Question: Why is C_dg ≠ C_gd in a saturated MOSFET, and why does the difference vanish at V_DS = 0?

I am building a charge-based compact model of a long-channel n-MOSFET. In saturation it gives C_dg = (4/15) W L C_ox but C_gd = 0. A capacitor between two nodes has a single value, whichever side I drive, so I suspected a bug. Yet when I set V_DS = 0 in the same transistor, the two numbers agree. When must C_ij = C_ji hold, why does the saturated channel break it, and what is restored at V_DS = 0?

Answer

There is no bug. Reciprocity holds throughout a bias region exactly when the terminal charges are the gradient of one energy function. The charges of a current-carrying channel are not such a gradient. Here is the full derivation.

1. Conventions and premises

Terminal currents i_G, i_D, i_S are positive into the device. For i ≠ j,

C_ij = −∂Q_i/∂V_j,

with all other terminal voltages held fixed. The first index names the terminal whose charge responds, the second the terminal that is driven.

(P1) The channel runs from the source at x = 0 to the drain at x = L. The gradual-channel approximation holds, transport is by drift, and the mobility μ is constant. With V(x) the channel potential, the inversion charge per area is −C_ox u, where u(x) = V_G − V_T − V(x).
(P2) V_T is constant and the body potential is fixed. The depletion charge is then constant and the body carries no charging current.
(P3) The device is quasi-static: at each instant u(x) is the steady profile belonging to the instantaneous voltages.
(P4) In saturation, V_D ≥ V_G − V_T, the profile stays the one with u(L) = 0, and L does not change.

Abbreviations:

a = u(0) = V_G − V_S − V_T
b = u(L) = V_G − V_D − V_T
C₀ = W L C_ox

So a − b = V_DS. Sections 3 to 5 take a > 0 and b > 0 until saturation is named.

2. The reciprocity criterion

Claim: let the charges Q_i(V) be continuously differentiable in a convex region of bias space. Then C_ij = C_ji for all pairs throughout the region if and only if a function E(V) exists with Q_i = ∂E/∂V_i.

If E exists, its second derivatives are continuous and therefore commute:

∂Q_i/∂V_j = ∂²E/∂V_j∂V_i = ∂²E/∂V_i∂V_j = ∂Q_j/∂V_i.

Conversely, suppose the derivatives are symmetric. Fix a point V⁰ in the region, write Δ = V − V⁰, and define

E(V) = ∫₀¹ Σ_i Q_i(V⁰ + tΔ) Δ_i dt.

Convexity keeps the path inside the region. Differentiate with respect to V_k, then use the symmetry:

∂E/∂V_k = ∫₀¹ [Q_k + t Σ_i Δ_i ∂Q_i/∂V_k] dt
= ∫₀¹ [Q_k + t Σ_i Δ_i ∂Q_k/∂V_i] dt
= ∫₀¹ d/dt [t Q_k(V⁰ + tΔ)] dt
= Q_k(V).

This proves the claim. E is a function of the voltages, a co-energy. The stored energy is U = Σ Q_i V_i − E, and it satisfies dU = Σ V_i dQ_i.

3. Which charge belongs to the drain?

Let q(x,t) = −W C_ox u be the channel charge per length and i(x,t) the conventional current toward +x. The field is −∂V/∂x = ∂u/∂x, so

i = μ W C_ox u ∂u/∂x.

Continuity, ∂i/∂x = −∂q/∂t, integrated from x to L gives

i(x) = i(L) + ∫ₓᴸ (∂q/∂t) dx′.

Average this over x from 0 to L. Exchanging the order of integration in the double integral gives each point x′ the weight x′/L:

(1/L) ∫₀ᴸ i dx = i(L) + d/dt ∫₀ᴸ (x/L) q dx.

The left side is μ W C_ox (b² − a²)/(2L). Current entering the drain flows toward −x, so i_D = −i(L), and

i_D = I_T + dQ_D/dt
I_T = μ W C_ox (a² − b²)/(2L)
Q_D = ∫₀ᴸ (x/L) q dx.

At the source, i_S = i(0) = i(L) + ∫₀ᴸ (∂q/∂t) dx, hence

i_S = −I_T + dQ_S/dt
Q_S = ∫₀ᴸ (1 − x/L) q dx.

The gate charge balances the channel charge: Q_G = W C_ox ∫₀ᴸ u dx, up to a constant that drops out of every derivative.

4. The charges as functions of bias

In the steady state i is independent of x, so u ∂u/∂x is constant and u² is linear in x:

u² = a² − (a² − b²) x/L.

For a ≠ b this means x/L = (a² − u²)/(a² − b²) and dx = −2L u du/(a² − b²). The gate charge becomes

Q_G = C₀ ∫_b^a 2u² du/(a² − b²)
= (2/3) C₀ (a³ − b³)/(a² − b²)
= (2/3) C₀ (a² + ab + b²)/(a + b).

The drain charge becomes

Q_D = −C₀ ∫_b^a 2u² (a² − u²) du/(a² − b²)²
= −(2/15) C₀ (2a⁵ − 5a²b³ + 3b⁵)/(a² − b²)².

The numerator factors as (a − b)² (2a³ + 4a²b + 6ab² + 3b³), so

Q_D = −(2/15) C₀ (2a³ + 4a²b + 6ab² + 3b³)/(a + b)².

Exchanging a and b gives Q_S. At a = b the profile is uniform, u = a, and direct integration gives Q_G = C₀a and Q_D = Q_S = −C₀a/2. The formulas give the same values, so they hold for all positive a and b and may be differentiated at V_DS = 0.

5. The two capacitances

Raising V_G raises both a and b; raising V_D lowers b alone. Therefore

C_gd = −∂Q_G/∂V_D = ∂Q_G/∂b
C_dg = −∂Q_D/∂V_G = −(∂/∂a + ∂/∂b) Q_D.

For the first, the quotient rule has the numerator (a + 2b)(a + b) − (a² + ab + b²) = 2ab + b², so

C_gd = (2/3) C₀ b(2a + b)/(a + b)².

For the second, write N = 2a³ + 4a²b + 6ab² + 3b³. Then

(∂/∂a + ∂/∂b) N = 10a² + 20ab + 15b²
(∂/∂a + ∂/∂b) (a + b)⁻² = −4 (a + b)⁻³.

Combining them,

C_dg = (2/15) C₀ [(10a² + 20ab + 15b²)(a + b) − 4N]/(a + b)³
= (2/15) C₀ (2a³ + 14a²b + 11ab² + 3b³)/(a + b)³.

Subtracting C_gd over the common denominator gives the transcapacitance:

C_m = C_dg − C_gd = (4/15) C₀ (a − b)(a² + 3ab + b²)/(a + b)³.

Compare I_T, which is proportional to (a − b)(a + b). All the other factors are positive, so C_m and I_T have the same sign and vanish together, at V_DS = 0. By the criterion, no region containing points with I_T ≠ 0 has an energy function for these charges.

6. Saturation

By (P4), the charges for V_D ≥ V_G − V_T are those at b = 0:

Q_G = (2/3) C₀ (V_G − V_S − V_T)
Q_D = −(4/15) C₀ (V_G − V_S − V_T).

Neither contains V_D. Differentiating,

C_gd = 0
C_dg = (4/15) W L C_ox
C_m = (4/15) W L C_ox.

The missing energy function shows up in a closed cycle. Within saturation, with V_S fixed, raise V_G by δ_G, raise V_D by δ_D, lower V_G by δ_G, and lower V_D by δ_D. The two Q_G dV_G contributions cancel, because Q_G does not depend on V_D. The two Q_D dV_D contributions leave

∮ Σ Q_i dV_i = −(4/15) C₀ δ_G δ_D = −C_m δ_G δ_D.

A gradient would give zero.

In a circuit, the drain charging current caused by the gate is −C_dg dV_G/dt = −C_gd dV_G/dt − C_m dV_G/dt. The first term is what a capacitor C_gd between gate and drain would pass. The second is a current source controlled by dV_G/dt.

The subtraction C_m = C_dg − C_gd of section 5, continued into saturation by (P4), appears as the vertical gap between the two curves, plotted in units of C₀ against V_DS/(V_GS − V_T) at fixed V_GS. The curves start together at V_DS = 0 and separate as V_DS grows. From V_DS = V_GS − V_T onward, C_gd is zero while C_dg stays at (4/15) C₀.

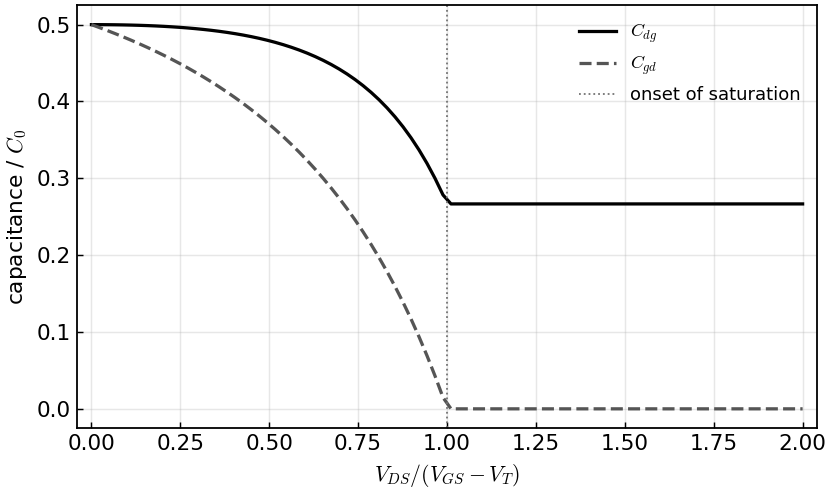

7. What is restored at V_DS = 0

Setting b = a gives

C_dg = C_gd = C₀/2.

The other pairs follow without further differentiation. The three charges sum to a constant, and they depend on voltage differences alone. So the matrix J_ij = ∂Q_i/∂V_j has zero column sums and zero row sums, and each row of its antisymmetric part J_ij − J_ji also sums to zero. For three terminals this forces

C_dg − C_gd = C_gs − C_sg = C_sd − C_ds = C_m.

At V_DS = 0 all three differences vanish, and the whole capacitance matrix is symmetric.

This is symmetry on the surface V_D = V_S, not in a region around it. Expanding C_m to first order in V_DS at fixed a,

C_m ≈ C₀ V_DS/[6 (V_GS − V_T)],

so reciprocity is lost as soon as V_DS departs from zero. If source and drain are tied together at V_C, the remaining charges Q_G and Q_D + Q_S do have an energy function: E = (C₀/2)(V_G − V_C − V_T)². Its derivatives are C₀a and −C₀a, as required.

8. Numerical illustration: the same transistor at V_DS = 0

Take a model transistor with W = 10 µm, L = 2 µm and a gate oxide 10 nm thick. Its relative permittivity is assumed to be 3.9, and its threshold voltage is assumed to be 0.5 V. The gate-source voltage is 1.5 V. Then

C₀ = ε₀ε_r W L/t_ox = 69.1 fF
a = b = 1 V
C_dg = 34.5 fF
C_gd = 34.5 fF
C_m = 0.

Now use a ramp of 0.01 V/ns, taken to be slow enough for (P3).

Drive the gate, with source and drain held at the same potential. Since I_T = 0, the drain current is pure charging current. Its magnitude is C_dg dV_G/dt = 345 nA, and it flows out of the drain terminal.

Drive the drain instead, with gate and source held. At the instant when V_D passes V_S, the gate current has magnitude C_gd dV_D/dt = 345 nA and flows out of the gate terminal. The two responses are equal: reciprocity is restored.

For contrast, set V_DS = 2 V at the same V_GS. This exceeds V_GS − V_T, so the transistor is saturated. Now C_dg = 18.4 fF and C_gd = 0. The gate ramp adds a charging component of magnitude 184 nA to the drain current, while the drain ramp produces no gate current. The transcapacitance is the full 18.4 fF.